Dear colleague,

The band positions of an absorption progression fix the depth of the upper potential well, provided that the well has the Morse form and the vibrational numbering of the bands is known. I derive below the levels of that well, the straight line on which their spacings lie, the dissociation energies that follow from the line, and the dependence of all these on the nuclear masses. I then carry out the analysis for a model of the B state of I$_2$.

\section*{Premises and conventions}

I express every energy as a wavenumber, that is, divided by $hc$, where $h=2\pi\hbar$ is Planck's constant and $c$ is the speed of light. The vibrational term $G$ is measured from the minimum of the well. The dissociation energy $D_e$ is counted from that minimum, and $D_0$ from the lowest level. The results hold under four premises.

First, the two nuclei, of masses $m_1$ and $m_2$, move nonrelativistically on a single electronic potential curve, which is not coupled to other electronic states and does not depend on the nuclear masses. This is the Born--Oppenheimer premise. The relative motion has the reduced mass $\mu=m_1m_2/(m_1+m_2)$.

Second, the molecule does not rotate. There is then no centrifugal term, and the function $u$, the radial wave function multiplied by the internuclear distance $r$, obeys a one-dimensional Schr\"odinger equation.

Third, with $q=r-r_e$ the displacement from the equilibrium distance, the potential energy is
\begin{equation}
V(q)=hc\,D_e\left(1-e^{-aq}\right)^2 ,
\label{pot}
\end{equation}
where $D_e$ and the inverse length $a$ are positive. It vanishes at $q=0$ and tends to $hcD_e$ as the atoms separate.

Fourth, $q$ runs over the whole real line, and a bound state is a solution that is square integrable on that line. This condition takes the place of $u=0$ at $r=0$ and is part of the definition of the model.

\section*{The equation in dimensionless form}

Divided by $hc$, the Schr\"odinger equation reads
\begin{equation}
-\frac{\hbar^2}{2\mu hc}\,\frac{d^2u}{dq^2}+D_e\left(1-e^{-aq}\right)^2u=G\,u .
\label{schr}
\end{equation}
At large positive $q$ the potential term approaches $D_e$ exponentially. For $G>D_e$ the solutions there become undamped waves, and for $G=D_e$ they become combinations of $1$ and $q$. None of these is square integrable, so a bound state has $G<D_e$. I may therefore define a wavenumber $K$ and two positive pure numbers $\lambda$ and $b$ by
\begin{equation}
K=\frac{\hbar^2a^2}{2\mu hc}=\frac{\hbar a^2}{4\pi c\mu},\qquad
D_e=K\lambda^2,\qquad D_e-G=Kb^2 .
\label{defs}
\end{equation}
Thus $\lambda^2$ is the depth of the well and $b^2$ the binding energy of the state, both in units of $K$.

The exponential is removed by the variable
\begin{equation}
z=2\lambda e^{-aq},
\end{equation}
which covers $0<z<\infty$, with $z\to0$ corresponding to separated atoms. Since $dz/dq=-az$, the chain rule gives
\begin{equation}
\frac{d^2u}{dq^2}=a^2\left(z^2u''+zu'\right),
\end{equation}
where primes denote derivatives with respect to $z$. The potential term becomes $K(\lambda-z/2)^2$, and $G=K(\lambda^2-b^2)$. When these are inserted in Eq.~(\ref{schr}), the factor $K$ and the terms $\lambda^2u$ cancel, leaving
\begin{equation}
z^2u''+zu'+\left(\lambda z-\frac{z^2}{4}-b^2\right)u=0 .
\label{zeq}
\end{equation}
In the new variable the condition for a bound state is
\begin{equation}
\int_{-\infty}^{\infty}|u|^2\,dq=\frac1a\int_0^\infty|u|^2\,\frac{dz}{z}<\infty .
\label{norm}
\end{equation}

\section*{The bound solutions}

The point $z=0$ is a regular singular point of Eq.~(\ref{zeq}). Inserting $z^\sigma$ and collecting the lowest power gives $\sigma^2=b^2$. One solution therefore begins as $z^b$, and any solution independent of it diverges as $z^{-b}$. The second kind makes the integrand in Eq.~(\ref{norm}) behave as $z^{-2b-1}$ and must be rejected. The first kind is $z^b$ times a power series, and since $e^{-z/2}$ is itself a power series without zeros, I lose no solution by writing
\begin{equation}
u=z^be^{-z/2}F(z),\qquad F(z)=\sum_{k=0}^{\infty}c_kz^k,\qquad c_0=1 .
\end{equation}
The product rule gives
\begin{equation}
zu'=z^be^{-z/2}\left[zF'+\left(b-\frac z2\right)F\right]
\end{equation}
and
\begin{equation}
z^2u''=z^be^{-z/2}\left[z^2F''+(2b-z)zF'+\left(b^2-b-bz+\frac{z^2}{4}\right)F\right].
\end{equation}
In Eq.~(\ref{zeq}) the terms in $b^2F$, $bF$ and $z^2F/4$ now cancel. Division by $z^{b+1}e^{-z/2}$ leaves Kummer's equation,
\begin{equation}
zF''+(2b+1-z)F'+nF=0,\qquad n=\lambda-b-\tfrac12 .
\end{equation}
The coefficient of each power $z^k$ must vanish, which yields the recurrence
\begin{equation}
(k+1)(k+2b+1)\,c_{k+1}=(k-n)\,c_k .
\label{rec}
\end{equation}

Suppose that $n$ is not a nonnegative integer. Then no coefficient vanishes, and the ratio $(k+1)c_{k+1}/c_k=(k-n)/(k+2b+1)$ tends to $1$. The series converges for every $z$, and beyond some index this ratio exceeds $3/4$. From that index on, the coefficients share one sign and satisfy $|c_k|\ge C(3/4)^k/k!$ with a positive constant $C$. For positive $z$ it follows that $|F|$ is at least $Ce^{3z/4}$ minus a polynomial. Hence $|u|$ grows at least as fast as a multiple of $z^be^{z/4}$, and the integral in Eq.~(\ref{norm}) diverges.

Suppose instead that $n$ equals a nonnegative integer $v$. Equation~(\ref{rec}) then gives $c_{v+1}=0$, and $F$ is a polynomial of degree $v$, proportional to the associated Laguerre polynomial $L_v^{(2b)}(z)$. The integrand in Eq.~(\ref{norm}) is $z^{2b-1}e^{-z}F^2$, which is integrable at infinity because of the exponential and at zero because $b>0$. The bound states are therefore, up to normalisation,
\begin{equation}
u_v=z^{b_v}e^{-z/2}L_v^{(2b_v)}(z),\qquad b_v=\lambda-v-\tfrac12>0 ,
\label{states}
\end{equation}
and the two cases together show that there are no others.

The inequality limits their number. The highest quantum number $v_m$ is the largest integer strictly below $\lambda-\frac12$, so the well holds $v_m+1$ levels, and the highest has $0<b_{v_m}\le1$. I take $\lambda>\frac12$ from here on, which is the condition for at least one level to exist.

\section*{The Morse constants}

Inserting $b_v$ in $G=K(\lambda^2-b^2)$ and expanding the square gives
\begin{equation}
G(v)=2\lambda K\left(v+\tfrac12\right)-K\left(v+\tfrac12\right)^2 .
\end{equation}
I define the spectroscopic constants $\omega_e$ and $\omega_ex_e$, both wavenumbers, by
\begin{equation}
G(v)=\omega_e\left(v+\tfrac12\right)-\omega_ex_e\left(v+\tfrac12\right)^2 ,
\label{terms}
\end{equation}
with the sign chosen so that a positive $\omega_ex_e$ lowers the levels. No expansion in $q$ was made, and under the four premises Eq.~(\ref{terms}) has no cubic or higher term. Comparison of the coefficients, with $\lambda=\sqrt{D_e/K}$, gives
\begin{equation}
\omega_ex_e=K=\frac{\hbar a^2}{4\pi c\mu},\qquad
\omega_e=2\lambda K=\frac{a}{2\pi c}\sqrt{\frac{2hcD_e}{\mu}} .
\label{const}
\end{equation}
The curvature of Eq.~(\ref{pot}) at its minimum is $2hcD_ea^2$. The second formula therefore says that $\omega_e$ is the classical angular frequency of small oscillations divided by $2\pi c$.

Solved for the parameters of the well, Eq.~(\ref{const}) reads
\begin{equation}
\lambda=\frac{\omega_e}{2\omega_ex_e},\qquad
a=\sqrt{\frac{4\pi c\mu\,\omega_ex_e}{\hbar}} .
\label{inverse}
\end{equation}
The distance $r_e$ appears in none of the terms, so you cannot obtain it from the vibrational spacings.

\section*{The Birge--Sponer line}

I label the spacing of two neighbouring levels by the mean of their quantum numbers. Since $(v+\frac32)^2-(v+\frac12)^2=2(v+1)$, Eq.~(\ref{terms}) gives
\begin{equation}
\Delta G\left(v+\tfrac12\right)\equiv G(v+1)-G(v)=\omega_e-2\omega_ex_e\,(v+1)
\label{spacing}
\end{equation}
for $v=0,\dots,v_m-1$. Each spacing is smaller than the one before it by the same amount, $2\omega_ex_e$. If you plot the spacings against $s=v+\frac12$, they lie on the Birge--Sponer line
\begin{equation}
g(s)=\omega_e-\omega_ex_e-2\omega_ex_e\,s=2(s_0-s)K,\qquad s_0=\lambda-\tfrac12 .
\label{line}
\end{equation}
Its slope is $-2\omega_ex_e$. Its intercept at $s=0$ is $\omega_e-\omega_ex_e$, and it takes the value $\omega_e$ at $s=-\frac12$. It crosses the axis at $s_0$, and by Eq.~(\ref{states}) the bound levels are those with $v<s_0$. Two neighbouring spacings, that is, three levels, fix the line. Every further spacing tests the premises, since spacings that do not lie on one straight line cannot come from Eq.~(\ref{terms}).

\section*{The dissociation energies}

Combining $D_e=K\lambda^2$ with the first of Eqs.~(\ref{inverse}) gives the depth of the well in terms of the two constants:
\begin{equation}
D_e=\frac{\omega_e^2}{4\omega_ex_e} .
\label{De}
\end{equation}
The lowest level lies at $G(0)=\omega_e/2-\omega_ex_e/4$. The energy needed to dissociate the molecule from that level is therefore
\begin{equation}
D_0=D_e-\frac{\omega_e}{2}+\frac{\omega_ex_e}{4}
=\frac{(\omega_e-\omega_ex_e)^2}{4\omega_ex_e}=Ks_0^2 .
\label{D0}
\end{equation}

Both energies are areas under the line. The triangle between $s=0$ and $s_0$ has base $s_0$ and height $2\omega_ex_e\,s_0$, while the triangle that begins at $s=-\frac12$ has base $\lambda$ and height $2\lambda K$. Hence
\begin{equation}
\int_0^{s_0}g(s)\,ds=D_0,\qquad \int_{-1/2}^{s_0}g(s)\,ds=D_e .
\end{equation}
The strip between $s=-\frac12$ and $s=0$ is the zero-point term $G(0)$.

The sum of the spacings is smaller than the area $D_0$ by an amount that I can give in closed form. In the sum all intermediate terms cancel, so that
\begin{equation}
\sum_{v=0}^{v_m-1}\Delta G\left(v+\tfrac12\right)=G(v_m)-G(0)=D_0-Kb_{v_m}^2 .
\label{sum}
\end{equation}
Because $g$ is linear, each spacing equals the area of the strip from $s=v$ to $s=v+1$, and the strips together reach to $s=v_m$. What remains is a triangle of base $s_0-v_m=b_{v_m}$ and height $2\omega_ex_e\,b_{v_m}$. Its area is the binding energy of the highest level, and it is at most $\omega_ex_e$ because $b_{v_m}\le1$.

\section*{Dependence on the nuclear masses}

By the first premise, isotopic substitution leaves $D_e$ and $a$ unchanged. Equation~(\ref{const}) then shows that $\omega_e$ varies as $\mu^{-1/2}$ and $\omega_ex_e$ as $\mu^{-1}$. Let an asterisk mark a second isotopologue, and put $\rho=\sqrt{\mu/\mu^*}$. Then
\begin{equation}
\omega_e^*=\rho\,\omega_e,\qquad (\omega_ex_e)^*=\rho^2\,\omega_ex_e,\qquad \lambda^*=\lambda/\rho .
\label{iso}
\end{equation}
The factor $\rho^2$ cancels in Eq.~(\ref{De}), so the two Birge--Sponer lines, although they differ in slope and intercept, give the same $D_e$. The zero-point term does change, and Eq.~(\ref{D0}) gives
\begin{equation}
D_0^*-D_0=(1-\rho)\left[\frac{\omega_e}{2}-(1+\rho)\frac{\omega_ex_e}{4}\right].
\label{isoD}
\end{equation}
The bracket equals $K[\lambda-(1+\rho)/4]$, which is positive for $\rho<1$ and $\lambda>\frac12$. The isotopologue with the larger reduced mass thus has the larger $D_0$. Since it also has the larger $\lambda$, it has at least as many bound levels.

\section*{From band positions to the constants}

By a progression I mean a set of transitions from one fixed level of the lower electronic state to the levels $v$ of the upper state, to which all the Morse constants refer. I take the band positions $\tilde\nu_v$ to be band origins, the term differences between the nonrotating levels. Then
\begin{equation}
\tilde\nu_v=\tilde\nu_0+G(v)-G(0)=\tilde\nu_0+\omega_ev-\omega_ex_e\,v(v+1).
\label{bands}
\end{equation}
The lower level drops out of the difference $\tilde\nu_{v+1}-\tilde\nu_v=\Delta G(v+\frac12)$, so you need no assumption about the shape of the lower curve.

I fit the line to the spacings $\Delta G_j$, at abscissae $s_j$, by least squares with equal weights. With bars denoting means, setting the derivatives of the summed squared residuals to zero gives
\begin{equation}
\omega_ex_e=-\frac{\sum_j(s_j-\bar s)\,\Delta G_j}{2\sum_j(s_j-\bar s)^2},\qquad
\omega_e=\overline{\Delta G}+2\omega_ex_e\left(\bar s+\tfrac12\right).
\label{fit}
\end{equation}

The dissociation limit of the upper state lies at $\tilde\nu_\infty=\tilde\nu_0+D_0$. It can also be reached from any level $v<v_m$ by adding the binding energy $Kb_v^2$. Equation~(\ref{spacing}) can be written as $\Delta G(v+\frac12)=K(2b_v-1)$, and eliminating $b_v$ gives
\begin{equation}
\tilde\nu_\infty=\tilde\nu_v+\frac{\left[\Delta G(v+\frac12)+\omega_ex_e\right]^2}{4\omega_ex_e} .
\label{limit}
\end{equation}

Suppose that you label each band $v+m$ when its true number is $v$. The plotted points move to the right by $m$, so the slope is unchanged and $\lambda$ is replaced by $\lambda+m$. The apparent constants are
\begin{equation}
\omega_e^{\rm app}=\omega_e+2\omega_ex_e\,m,\qquad
D_e^{\rm app}=K(\lambda+m)^2=D_e+m\,\omega_e+m^2\omega_ex_e .
\label{shift}
\end{equation}
Equation~(\ref{limit}) contains a band position, the adjacent spacing and the slope, none of which depends on the labels. The constants $\omega_ex_e$ and $a$ and the limit $\tilde\nu_\infty$ therefore survive a wrong numbering, whereas $\omega_e$, $D_e$ and $D_0$ require the right one.

\section*{A model of the iodine B state}

Take two iodine atoms, each of mass 126.904 amu, so that $\mu=63.452$ amu. The table lists eight made-up band origins for a model B state, with the assumed numbering that begins at $v=20$. Since these readings are invented for the illustration, every result below belongs to the model and is not a measured property of iodine. The third column is the spacing to the next band, and the fourth is the fitted line. All three are in cm$^{-1}$.

\begin{center}
\begin{tabular}{cccc}
$v$ & $\tilde\nu_v$ & $\Delta G(v+\frac12)$ & $g(v+\frac12)$\\
\hline
20 & 17881.4 & 89.5 & 89.53\\
21 & 17970.9 & 87.7 & 87.67\\
22 & 18058.6 & 85.8 & 85.81\\
23 & 18144.4 & 84.0 & 83.96\\
24 & 18228.4 & 82.1 & 82.10\\
25 & 18310.5 & 80.2 & 80.24\\
26 & 18390.7 & 78.4 & 78.39\\
27 & 18469.1 & & \\
\end{tabular}
\end{center}

The seven spacings have the mean 83.96 cm$^{-1}$ at $\bar s=23.5$. Equation~(\ref{fit}) gives
\begin{equation}
\omega_ex_e=0.9286\ \mathrm{cm}^{-1},\qquad
\omega_e=128.53\ \mathrm{cm}^{-1}.
\end{equation}
From Eq.~(\ref{inverse}), $a=1.87$ \AA$^{-1}$ and $\lambda=69.21$. The line crosses the axis at $s_0=68.71$, so the highest level has $v_m=68$ and the well holds 69 levels. The zero-point term is 64.0 cm$^{-1}$, and Eqs.~(\ref{De}) and (\ref{D0}) give
\begin{equation}
D_e=4448\ \mathrm{cm}^{-1},\qquad
D_0=4384\ \mathrm{cm}^{-1}.
\end{equation}
By Eq.~(\ref{sum}), the sum of all the spacings falls short of $D_0$ by 0.47 cm$^{-1}$.

How much of $D_0$ rests on extrapolation? The figure shows the seven spacings against $s=v+\frac12$, numbered from $v=20$, with the fitted Birge--Sponer line, whose area between $s=0$ and the crossing at $s_0=68.71$ is $D_0$. The bands of the table span only 13 percent of this area, and the rest relies on the Morse form to keep the line straight on both sides of them.

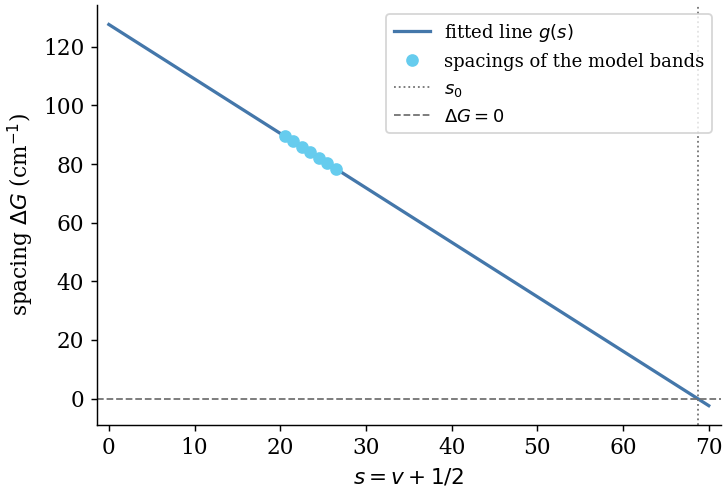

Applied to the first band of the table, Eq.~(\ref{bands}) places the start of the progression at $\tilde\nu_0=15701$ cm$^{-1}$. The dissociation limit is then $\tilde\nu_\infty=20084$ cm$^{-1}$, a vacuum wavelength of 497.9 nm. Labels too high by one would, by Eq.~(\ref{shift}), raise the apparent $D_e$ by 129 cm$^{-1}$ and leave this limit where it is.

Finally, replace both atoms by a heavier isotope, of mass 128.905 amu, so that $\rho=0.99221$. Equation~(\ref{iso}) gives $\omega_e^*=127.53$ cm$^{-1}$ and $(\omega_ex_e)^*=0.9142$ cm$^{-1}$. By Eq.~(\ref{isoD}), $D_0$ rises by 0.50 cm$^{-1}$, while the depth of the model well remains 4448 cm$^{-1}$.

With best regards,\\
your colleague in theory